## Appendix: Response of the peak reflectance of an absorbing multilayer

### Model and question

A semi-infinite stack of period $d$ with sharp interfaces alternates an absorber A, of thickness $\Gamma d$, with a spacer B. The indices are $n_j=1-\delta_j+i\beta_j$, with $\beta_j>0$ and time dependence $e^{-i\omega t}$. Light of wavenumber $k=2\pi/\lambda$, s-polarised, arrives from vacuum at angle $\theta$ to the normal.

Take a model of the La/B₄C kind at $\lambda$ = 6.7 nm, on the long-wavelength side of the boron K edge, with assumed values $\delta_A$ = 0.015, $\beta_A$ = 0.001, $\delta_B$ = 0.001, $\beta_B$ = 0.0005 and $\Gamma$ = 0.4. All numbers below belong to this model.

With the period retuned each time, how does the first-order peak reflectance respond to changes of contrast, absorption, layer ratio, density and angle?

### Peak reflectance

Let bars denote thickness averages, $\Delta\delta=\delta_A-\delta_B$, $\Delta\beta=\beta_A-\beta_B$, $s=\sin(\pi\Gamma)/\pi$, and

$$f=\frac{\Delta\delta}{\Delta\beta},\qquad g=\frac{\beta_B}{\Delta\beta},\qquad y=\frac{s}{\Gamma+g}=\frac{s\,\Delta\beta}{\bar\beta}.$$

Since $s<\min(\Gamma,1-\Gamma)$, $|y|<1$. Assume weak contrast, $|\delta_j|,\beta_j\ll\cos^2\theta$. With depth $z$ measured from the middle of an A layer, the first Fourier coefficient of the permittivity $n^2$ is $2\bar\beta v$, where $v=y(i-f)$.

Insert $E=ae^{i\pi z/d}+be^{-i\pi z/d}$ into $E''+k^2(n^2-\sin^2\theta)E=0$. Dropping $a''$, $b''$, other harmonics and the surface Fresnel reflection gives

$$iLa'+ua+vb=0,\qquad -iLb'+ub+va=0,$$

$$L=\frac{\pi}{dk^2\bar\beta},\qquad u=x+i,\qquad x=\frac{\cos^2\theta-2\bar\delta-(\lambda/2d)^2}{2\bar\beta}.$$

A mode with constant $r=b/a=\rho e^{i\phi}$ obeys $v(r+1/r)=-2u$. For $|y|<1$ the flux $|a|^2-|b|^2$ decreases with depth, so the decaying mode has $\rho<1$, and $R=\rho^2$. The real part of the mode equation fixes the detuning $x$; the imaginary part reads

$$y\left[(\rho^{-1}+\rho)\cos\phi+f(\rho^{-1}-\rho)\sin\phi\right]=-2.$$

A real $\phi$ exists if and only if $y^2[(1+R)^2+f^2(1-R)^2]\ge4R$. Equality gives the maximum, at $x=-fy^2$:

$$R_{\max}=\frac{1-w}{1+w},\qquad w^2=\frac{1-y^2}{1+f^2y^2}=\frac{\bar\beta^2-s^2\Delta\beta^2}{\bar\beta^2+s^2\Delta\delta^2}.$$

The last form also covers $\Delta\beta=0$. The model has $y^2$ = 0.0468, $f^2y^2$ = 36.7, $w$ = 0.159 and $R_{\max}$ = 72.5 %, reached at normal incidence for $d$ = 3.37 nm.

### Prediction by reasoning

A common density factor on all $\delta_j$ and $\beta_j$ leaves $f$ and $y$ unchanged, and $\theta$ does not enter $w$. Neither changes $R_{\max}$ within weak contrast.

For $y^2\ll1\ll f^2y^2$, $w\approx\bar\beta/(s|\Delta\delta|)$, the ratio of absorption to refractive coupling. A change that multiplies this ratio by $m$ is therefore estimated by $w\to mw$, and $m>1$ means a loss.

Lowering $\Delta\delta$ or raising either $\beta_j$ gives $m>1$. Halving $\Gamma$ divides $\bar\beta$ by 1.17 but $s$ by 1.62, again a loss. Crossing the edge is modelled by an assumed factor of 10 on $\beta_B$ at fixed $\delta_j$, which gives the largest $m$ of these changes.

### Calculation

The last two columns give the change of $R_{\max}$ in percentage points.

| Change | $m$ | Estimate | Full formula |
|---|---|---|---|
| $\Delta\delta$ lowered by a quarter | 1.33 | -7.5 | -7.3 |
| $\beta_B$ doubled | 1.43 | -9.6 | -9.9 |
| $\beta_A$ doubled | 1.57 | -12.5 | -9.8 |
| $\Gamma$ halved | 1.39 | -8.7 | -8.7 |
| Edge crossed | 4.86 | -59.7 | -46.3 |

Every predicted sign holds, and rows one, two and four agree within half a point. Doubling $\beta_A$ costs less than doubling $\beta_B$ despite its larger $m$, because it raises $y$ to 0.413 and the factor $1-y^2$ reduces $w$. Across the edge $f^2y^2$ falls to 1.55, so the premise $f^2y^2\gg1$ is lost; the estimate overstates the loss, and the full formula leaves $R_{\max}$ = 26.2 %.

The estimate follows the full formula at small $m$ when $\Delta\delta$ is lowered or $\beta_B$ is raised, departs from it early when $\beta_A$ is raised, and overstates all three losses at large $m$. The figure shows $R_{\max}$ against $m$ for these changes made one at a time, with $\Gamma$ = 0.4, the other optical constants at their model values and the period retuned. The vertical line at $m$ = 4.86 meets the $\beta_B$ curve at the value for the edge crossing.

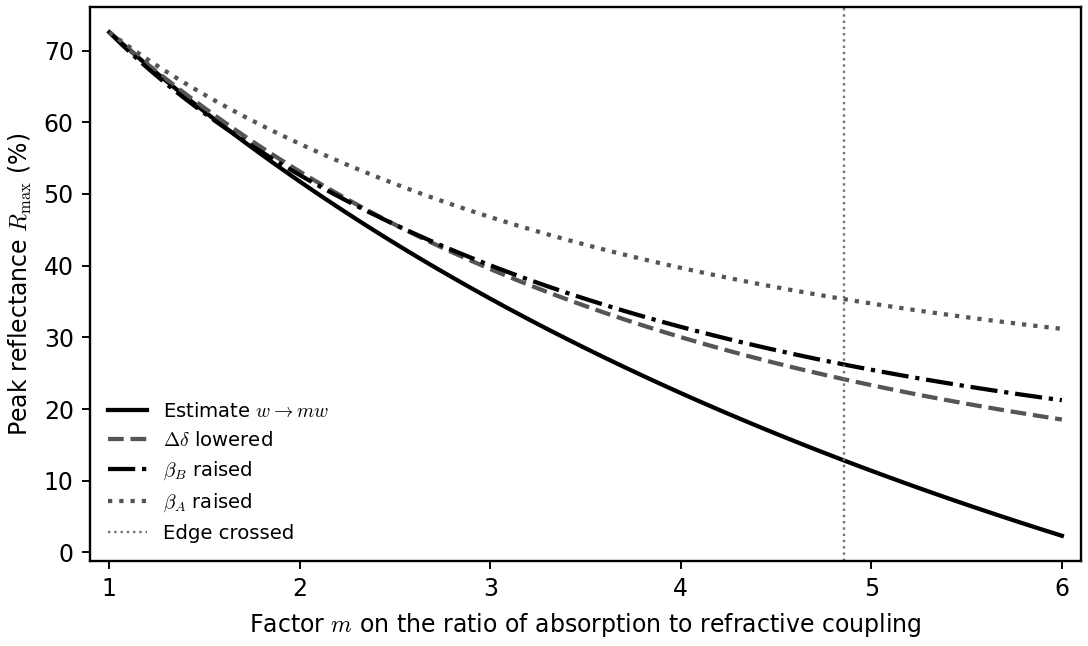

